Two-photon exchange in the ground state of Li⁺: the leading logarithm from tabulated energies

Problem

Atomic units are used: energies are in hartree, α²mc², and the speed of light is 1/α. The nucleus is a fixed point charge Z = 3, the state is 1s² ¹S, r is the distance between the electrons, and x = Zα ≪ 1. The electron interaction is a perturbation, and each quantity is kept at its lowest order in 1/Z. The contact density is written ⟨δ(r₁₂)⟩ = Z³D.

A calculation treats α as adjustable at fixed Z and returns two quantities. X is the sum of the ladder and crossed two-photon exchange diagrams. S is the self-energy of the two electrons at first order in their interaction, less the logarithmic term proportional to the electron density at the nucleus. The model for them is

X = A + Bx² + x³(C ln x + G),
S = x³(C′ ln x + G′).   (1)

The first two terms of X are those of second-order Coulomb–Breit theory: A is the Schrödinger energy of second order in 1/r, and Bx² is its relativistic correction, Breit interaction included. The terms in x³, of order α²(Zα)³mc², are called the QED remainder. Its logarithms are taken to be the sum of two pieces.

(i) Two-photon exchange produces a potential V = −Kα³/(4πr³) of unknown strength K, cut off below the reduced Compton length r ≈ α.

(ii) Transverse photons in the dipole approximation give Bethe's formula,

ΔE = (2α³/3π) Σₙ |⟨n|p₁ + p₂|0⟩|² (Eₙ − E₀) ln[Λ/(Eₙ − E₀)],   (2)

with the cutoff Λ ≈ 1/α². The states are real eigenfunctions of H = (p₁² + p₂²)/2 + U, where U = −Z/r₁ − Z/r₂ + 1/r. Terms of (2) containing both p₁ and p₂ describe a photon passing between the electrons and belong to X. Terms containing the same momentum twice are self-energy.

The following data were made for this exercise. They refer to xₖ = 2ᵏx₀ with x₀ = Zα/8 at the physical α, so that k = 3 is Li⁺ itself. The xₖ carry no error.

k = 0:  x = 0.00273651,  10³X = -157.67448373
k = 1:  x = 0.00547301,  10³X = -157.68790050
k = 2:  x = 0.0109460,  10³X = -157.74133881
k = 3:  x = 0.0218921,  10³X = -157.95334611

The reduced self-energy s = S/x³ is s₀ = -1.0522 at k = 0 and s₃ = -0.6110 at k = 3. X is rounded in steps of q = 1 × 10⁻¹¹ hartree, and s in steps of q′ = 1 × 10⁻⁴ hartree.

(a) Express C and C′ through K and D.
(b) Infer A, B, K and D.
(c) Derive their uncertainties, and the effect on C of a term omitted from (1).
(d) Compare with hydrogenic orbitals and the Araki–Sucher potential, and give the logarithmic energy of Li⁺.

Solution

(a) The logarithmic coefficients

For α < r ≪ 1/Z the probability density of the interelectronic vector has its contact value Z³D, and it decays beyond r ≈ 1/Z. To logarithmic accuracy, with the integral running from α to 1/Z,

⟨V⟩ = −(Kα³/4π) Z³D ∫ 4πr² dr/r³ = KD x³ ln x.

Changing either limit by a constant factor adds a multiple of x³, which is absorbed in G.

In (2) the excitation energies scale as Z², so the logarithm is ln[1/(Zα)²] = −2 ln x plus a part independent of x. Closure gives the sum multiplying −2 ln x:

Σₙ (Eₙ − E₀) ⟨0|pᵢ|n⟩·⟨n|pⱼ|0⟩ = ½⟨[pᵢ, [H, pⱼ]]⟩ = ½⟨∇ᵢ·∇ⱼU⟩.

The nuclear attraction has no mixed derivative, and its i = j terms give the logarithm removed from S. For the repulsion,

∇₁·∇₂(1/r) = +4πδ(r₁₂),  ∇₁²(1/r) = ∇₂²(1/r) = −4πδ(r₁₂).

The two mixed terms therefore contribute

(2α³/3π)(−2 ln x)(4πZ³D) = −(16/3) D x³ ln x

to X, and the two diagonal terms contribute the opposite amount to S. Hence

C = (K − 16/3)D,  C′ = (16/3)D,  L ≡ C + C′ = KD.   (3)

The dipole logarithms cancel in X + S, whose logarithmic coefficient L is that of the r⁻³ potential.

(b) Inversion

Let T be the operation that doubles x. Then T − 1 removes a constant, T − 4 removes x², and T − 8 removes x³. Since (T − 8)x³ ln x = 8 ln 2 · x³, the square (T − 8)² removes x³ ln x.

To isolate C, apply

(T − 1)(T − 4)(T − 8) = T³ − 13T² + 44T − 32.

It turns x³ ln x into 7·4·8 ln 2 · x³ and removes the other terms of X, so

C = (X₃ − 13X₂ + 44X₁ − 32X₀)/(224 ln 2 · x₀³).   (4)

Likewise (T − 4)(T − 8)² leaves the constant multiplied by −147, and (T − 1)(T − 8)² leaves the x² term multiplied by 48:

A = (256X₀ − 128X₁ + 20X₂ − X₃)/147,
B = (X₃ − 17X₂ + 80X₁ − 64X₀)/(48x₀²).   (5)

The quantity s is linear in ln x, and x₃/x₀ = 8, so

C′ = (s₃ − s₀)/(3 ln 2).   (6)

Solving (3) gives

D = 3C′/16,  K = (16/3)(1 + C/C′).   (7)

The data yield

A = -0.15767,  B = -0.60000,
C = -0.02647,  C′ = 0.21217,
D = 0.039782,  K = 4.6680.

Both series are needed: X fixes the product (K − 16/3)D, and S separates its factors.

(c) Errors

Take the rounding errors to be independent and uniform between −q/2 and q/2. Each X then has the variance σ² = q²/12, and each s has σ′² = q′²/12. Equations (4) and (5) are linear forms ΣwₖXₖ, whose variance is σ²Σwₖ², and (6) is a linear form in s. In particular,

σ(C) = σ √(1 + 13² + 44² + 32²)/(224 ln 2 · x₀³) = 5.1 × 10⁻⁵,
σ(C′) = √2 σ′/(3 ln 2) = 2.0 × 10⁻⁵.

The weights in (5) give σ(A) = 5.6 × 10⁻¹² and σ(B) = 8.3 × 10⁻⁷.

C and C′ come from different data and are independent. Differentiating (7),

δD = (3/16) δC′,  δK = δC/D − C δC′/(DC′).

To first order in the errors,

σ(D) = (3/16) σ(C′) = 3.7 × 10⁻⁶,
σ(K) = (1/D) √[σ(C)² + (C/C′)² σ(C′)²] = 0.0013.

The first term under the root exceeds the second more than a hundredfold, so the rounding of X controls the uncertainty of K. Because K and D share the error of C′, the uncertainty of their product is found from L = C + C′:

σ(L) = √[σ(C)² + σ(C′)²],  L = 0.18570 ± 0.00005.

An additional term fx⁴ in X would be a systematic error. The operator leading to (4) multiplies x⁴ by 15·12·8, so the inferred C would shift by

ΔC = 45 f x₀/(7 ln 2) = 0.0254 f,

and K by ΔC/D. This shift stays below σ(C) for |f| < 0.0020. Halving x₀ halves the shift but multiplies σ(C) by 8 at fixed q. The quoted uncertainties thus rest on the premise that (1) describes the data.

(d) Interpretation

For two electrons in the orbital φ = (Z³/π)^(1/2) exp(−Zr₁),

⟨δ(r₁₂)⟩ = ∫ φ⁴ d³r₁ = Z³/(8π),

so D = 1/(8π) = 0.039789. The Araki–Sucher potential, −7α³/(6πr³), corresponds to K = 14/3 = 4.6667. The inferred D and K lie within three standard deviations of these values.

The data were made from (1) and (3) with this D and K and with the assumed model values A = −0.15767, B = −0.6, G = 0.3 and G′ = 0.2. The agreement therefore checks the inversion. The model's Coulomb–Breit part, α²mc²[A + B(Zα)²], is recovered as well, with A and B each within three standard deviations.

With K = 14/3, equation (3) gives the electron–electron logarithm of X + S:

(14/3) α³ ln(Zα) ⟨δ(r₁₂)⟩ = (7/(12π)) α³Z³ ln(Zα) hartree.

Of the coefficient 14/3, the ladder and crossed diagrams carry 14/3 − 16/3 = −2/3, which for 1s² is −(1/(12π)) α³Z³ ln(Zα) hartree. The self-energy carries the remaining 16/3.

The self-energy rises with ln x eight times as steeply as the exchange term falls, so it dominates the slope of their sum. The figure shows the changes of s and of (X − A − Bx²)/x³ from their values at x₀, with Z = 3 fixed; the lines have the slopes C′, L and C given by K = 14/3 and D = 1/(8π). The points are the data, those for X reduced with the inferred A and B, and the two farthest to the right belong to Li⁺.

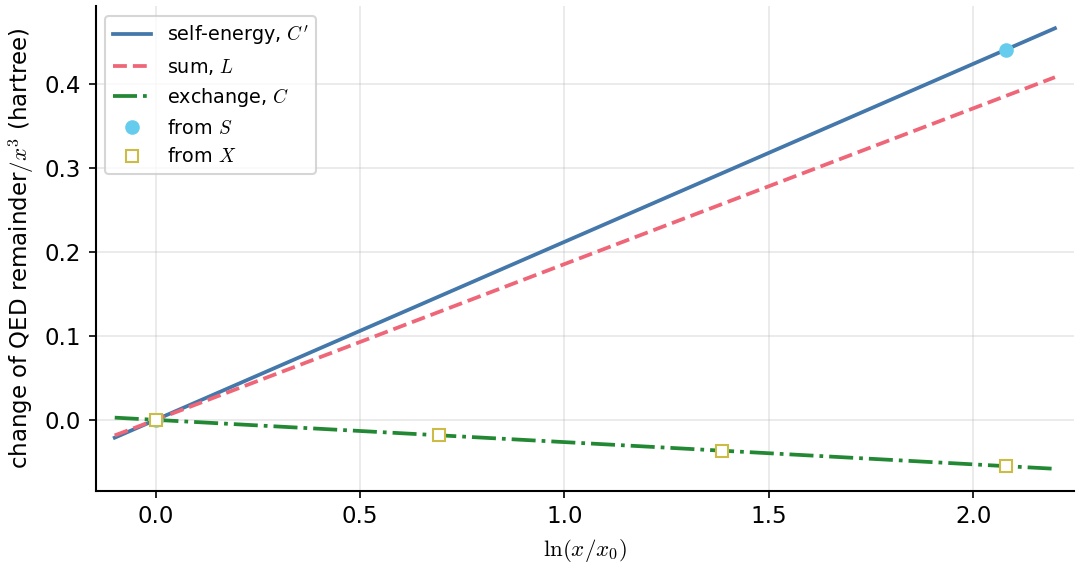

For Li⁺, at lowest order in 1/Z, the inferred coefficients give

exchange:  C x₃³ ln x₃ = 1.06 × 10⁻⁶ hartree,
self-energy:  C′ x₃³ ln x₃ = −8.507 × 10⁻⁶ hartree,
sum:  L x₃³ ln x₃ = −7.446 × 10⁻⁶ hartree.

The sum has a standard deviation of 2 × 10⁻⁹ hartree from the rounding and equals −0.203 meV.